Conventions for these notes. A long straight trench runs perpendicular to the page, with x across it and z the depth below its mouth. The local width is

w(z) = w₀ − 2z tan β,

where w₀ is the mouth width and β is the angle of each sidewall from the vertical. I take β positive when the walls converge downward and negative when the profile is re-entrant, with |β| < π/2. The contact angle θ is measured through the liquid, with 0 < θ < π. The surface tension is γ. Unless I say otherwise, liquid lies above the meniscus and gas below it.

Premises: the walls are smooth and rigid, θ has one value for advance and retreat, the pressure is uniform within each phase inside the trench, and the gas is vented so that it stays at pressure p_g. The meniscus does not vary along the trench. I define the suction as S = p_g − p_l, with p_l the liquid pressure at the meniscus. A positive S means that the liquid at a resting meniscus is below gas pressure. Forces, energies and volumes are per unit length of trench.

PROBLEM 1. The direction of the meniscus at a tilted wall

Find the angle φ between the meniscus and the upward vertical at the right-hand contact line.

Solution. I write vectors as (x, upward). From the contact line, the unit vector along the right wall into the liquid is

t = (sin β, cos β).

For β > 0 it leans outward, because the trench widens upward. The solid lies clockwise from t and the liquid counterclockwise from it. Turning t counterclockwise through θ therefore crosses the liquid and ends on the meniscus. The unit tangent pointing from the contact line along the meniscus is

m = (sin β cos θ − cos β sin θ, sin β sin θ + cos β cos θ)
  = (−sin(θ − β), cos(θ − β)).

A vector (−sin φ, cos φ) is turned from the vertical toward the trench axis by φ. Hence

φ = θ − β.

The left wall gives the mirror image. If φ < π/2, the meniscus rises from the walls toward the axis; if φ > π/2, it bulges downward.

PROBLEM 2. The suction

Use a force balance to find S when the contact lines sit where the width is w.

Solution. I take the meniscus as a free body. Gas pressure pushes it up and liquid pressure pushes it down. For uniform pressures on a curved sheet, the net vertical force is the pressure difference times the width spanned, which is (p_g − p_l)w upward.

At each edge, tension pulls the sheet outward along −m. Its vertical part is −γ cos φ, so the two edges contribute −2γ cos φ. Equilibrium requires

(p_g − p_l)w − 2γ cos φ = 0.

With φ from Problem 1,

S = 2γ cos(θ − β)/w.

The same result follows from the shape. A uniform pressure difference gives a uniform curvature, so the cross-section is a circular arc. Let ψ = π/2 − φ be its signed half-angle. Half the chord is w/2 = R sin ψ, where R is the signed radius, so R = w/(2 cos φ). Laplace's law S = γ/R then returns the formula above. For φ = π/2 the meniscus is flat and S = 0.

PROBLEM 3. The same suction from the free energy

The force balance used the tilt through a direction alone. Show that the changing area of the meniscus leads to the same pressure.

Solution. Let the contact lines be at depth z. Young's law says that replacing dry wall by wetted wall changes the energy by −γ cos θ per unit area. The two wetted walls have total length 2z/cos β in cross-section.

The arc has length λw, with

λ = ψ/sin ψ.

The area between arc and chord, counted positive when the arc lies above the chord, is κw², with

κ = (ψ − sin ψ cos ψ)/(4 sin²ψ).

At ψ = 0 the limits are λ = 1 and κ = 0. Apart from constants, the free energy and the liquid volume in the trench are

F = γλw − 2γz cos θ/cos β,
V = w₀z − z² tan β − κw².

The first two terms of V are the area above the chord; the last removes the part occupied by gas when the meniscus rises toward the axis. As the liquid advances at fixed θ, the arc keeps its half-angle, so λ and κ are constant. With dw/dz = −2 tan β,

dF/dz = −2γ(λ tan β + cos θ/cos β),
dV/dz = w(1 + 4κ tan β).

To divide these, I expand

cos φ (1 + 4κ tan β) = cos φ + tan β (ψ/sin ψ − cos ψ)
                     = λ tan β + cos φ − tan β sin φ.

Here sin ψ = cos φ and cos ψ = sin φ. The last two terms combine to cos(φ + β)/cos β, which equals cos θ/cos β. Thus

−dF/dV = 2γ cos φ/w = S.

The energy released per unit volume of entering liquid is the suction found from the forces.

PROBLEM 4. The filling criterion, including the edge at the mouth

Liquid covers the top surface up to both edges of the mouth and is supplied at the gas pressure p_g. When does it enter without an applied pressure?

Solution. Inside the trench, a meniscus at rest needs p_l = p_g − S. The supply is at p_g, so a pressure S is left to drive the liquid down. It drives entry if S > 0, which means cos(θ − β) > 0.

The limits on θ and β place θ − β between −π/2 and 3π/2. In that interval the cosine is positive exactly when θ − β < π/2. Therefore

θ < π/2 + β.

The width has dropped out: it sets the size of S and leaves its sign unchanged. For straight sidewalls the same criterion holds at every depth.

The liquid must also get past the edge. With equal pressures, the meniscus across the mouth is flat, so φ = π/2. By the geometry of Problem 1, the angle it presents to the sidewall, measured through the liquid, is φ + β = π/2 + β. The contact line moves onto dry sidewall when this presented angle exceeds θ. That is again θ < π/2 + β, so the edge adds no further condition at zero applied pressure.

For a re-entrant wall, β = −|β| and the criterion becomes θ < π/2 − |β|. In the window

π/2 − |β| < θ < π/2

a vertical-walled trench draws the liquid in and the re-entrant trench keeps it out. A contact angle below a right angle is then insufficient for filling.

PROBLEM 5. The pressure needed when the trench refuses the liquid

Let β < 0 and π/2 < θ − β ≤ π. The supply now has an overpressure P, so p_l = p_g + P. Find the pressure that forces the liquid past the mouth, and decide whether the meniscus stops farther down.

Solution. While the contact lines are held at the edges, the force balance of Problem 2 still applies, but φ is free to change. It gives

P = −2γ cos φ/w₀.

At P = 0 the meniscus is flat. As P rises, φ grows from π/2 and the meniscus bulges downward. The contact lines leave the edges when the presented angle φ + β reaches θ, that is, at φ = θ − β. Since −cos φ increases from π/2 to π, the held meniscus passes through all lower pressures first. The entry barrier is

P_b(0) = −2γ cos(θ − β)/w₀.

This assumes that the bulge has not already touched the floor. Its depth below the edges is

s = |R|(1 − cos δ) = (w₀/2) tan(δ/2), with δ = θ − β − π/2.

Below the mouth, the pressure that holds the meniscus at rest is P_b(z) = −2γ cos(θ − β)/w(z). Differentiation gives

dP_b/dz = 2 tan β P_b/w.

For β < 0 and P_b > 0 this is negative. The barrier is highest at the mouth, and any steady P above P_b(0) exceeds the barrier at each later depth. The meniscus then runs on until its lowest point meets the floor.

If the floor is at depth d, contact occurs when z + (w(z)/2) tan(δ/2) = d. Solving this linear equation gives the depth of the contact lines at that moment:

z_t = [d − (w₀/2) tan(δ/2)] / [1 + tan|β| tan(δ/2)].

PROBLEM 6. The reverse meniscus

The trench has been filled and the liquid above it removed. Liquid now lies below the meniscus and gas above. Find the suction at a contact line on the sidewall.

Solution. Turning the picture upside down restores liquid above gas. Walls that converged downward at β now diverge downward at β, so the sign of β changes in the earlier result:

S_out = 2γ cos(θ + β)/w.

The vectors agree. The wall direction into the liquid is now −t, and a clockwise turn through θ gives the meniscus tangent (−sin(θ + β), −cos(θ + β)). The edge tensions pull upward with 2γ cos(θ + β), and this balances (p_g − p_l)w acting downward.

The two suctions differ by

S_out − S = −4γ sin θ sin β/w.

For β < 0 this difference is positive: at equal width, a re-entrant wall gives a larger suction with liquid below the meniscus than with liquid above it.

PROBLEM 7. A re-entrant photoresist trench under aqueous developer

I take a model resist trench with mouth width 200 nm, depth 400 nm and sidewalls undercut by 15°, so β = −15°. The model developer has an assumed surface tension of 0.05 N/m and an assumed contact angle of 80° on the resist. The resist profile stays fixed during entry, and the gas is vented.

(a) Does the developer enter at zero overpressure?
(b) Is a developer layer of thickness 2 mm and assumed density 1000 kg/m³ enough to force it in, with gravitational acceleration 9.81 m/s²?
(c) What happens above the entry barrier?
(d) What changes if the contact angle is lowered to an assumed 60°?
(e) After filling, what suction draws the meniscus below the mouth?

Solution to (a). The largest contact angle for spontaneous entry is a right angle minus the undercut, or 75°. The model value of 80° is above it. The angle in the cosine is θ − β = 95°, and the suction at the mouth is

S(0) = 2γ cos(θ − β)/w₀ = −43.6 kPa.

The negative sign means that the developer stays out. With vertical walls, the same liquid and mouth width would give 86.8 kPa, which is positive. The undercut has reversed the outcome. At this contact angle, spontaneous entry requires an undercut smaller than 10°.

Solution to (b). The entry barrier is P_b(0) = −S(0) = 43.6 kPa. The layer supplies the hydrostatic overpressure

P = ρgh = 19.6 Pa,

where ρ is its density, g the gravitational acceleration and h its thickness. This is below the barrier, so the meniscus remains held at the mouth.

Solution to (c). At the barrier, the bulge reaches 4.37 nm below the edges. This is less than the trench depth, so the contact lines leave the edges before the meniscus touches the floor. Once they are on the sidewalls, the growing width lowers the barrier.

The meniscus touches the floor when the contact lines are at z_t = 391 nm. The barrier there has fallen to 21.3 kPa. A steady overpressure above 43.6 kPa therefore carries the meniscus from the mouth to first contact with the floor.

Solution to (d). An angle of 60° lies below the limit of 75°, so the developer now enters without overpressure. With the same assumed surface tension, the suction is 129 kPa at the mouth. At the floor the trench is 414 nm wide, and the suction for contact lines arriving there is 62.5 kPa. It decreases with depth because the trench widens, but it stays positive.

Solution to (e). I return to the contact angle of 80°. With liquid below the meniscus, Problem 6 gives

S_out(0) = 2γ cos(θ + β)/w₀ = 211 kPa.

As the liquid pressure falls, the meniscus held at the edges dips into the trench. Its angle to the sidewall decreases until it reaches θ, and this happens at S_out(0). The dip is then 22.2 nm, less than the trench depth. Up to that suction the meniscus stays at the mouth.

The model trench thus resists entry by 43.6 kPa when empty and resists withdrawal by 211 kPa when full. Both follow from one contact angle, with the sidewall tilt entering as θ − β for liquid above the meniscus and as θ + β for liquid below it.

The undercut |β| is varied in the plot of the suctions at the mouth, with the mouth width held at 200 nm and the surface tension at 0.05 N/m. For a contact angle of 80°, S(0) and S_out(0) start from the same value at vertical walls and separate as the undercut grows: S(0) falls through zero at 10°, while S_out(0) rises. At 60° the sign change of S(0) moves to an undercut of 30°, so the model trench lies on the filling side.

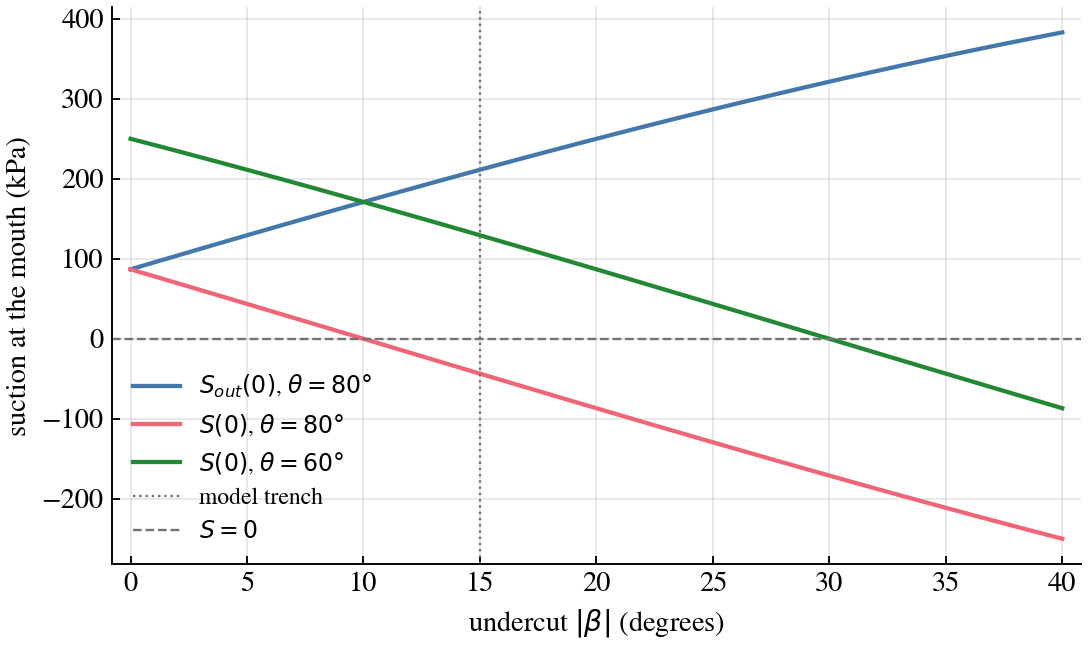

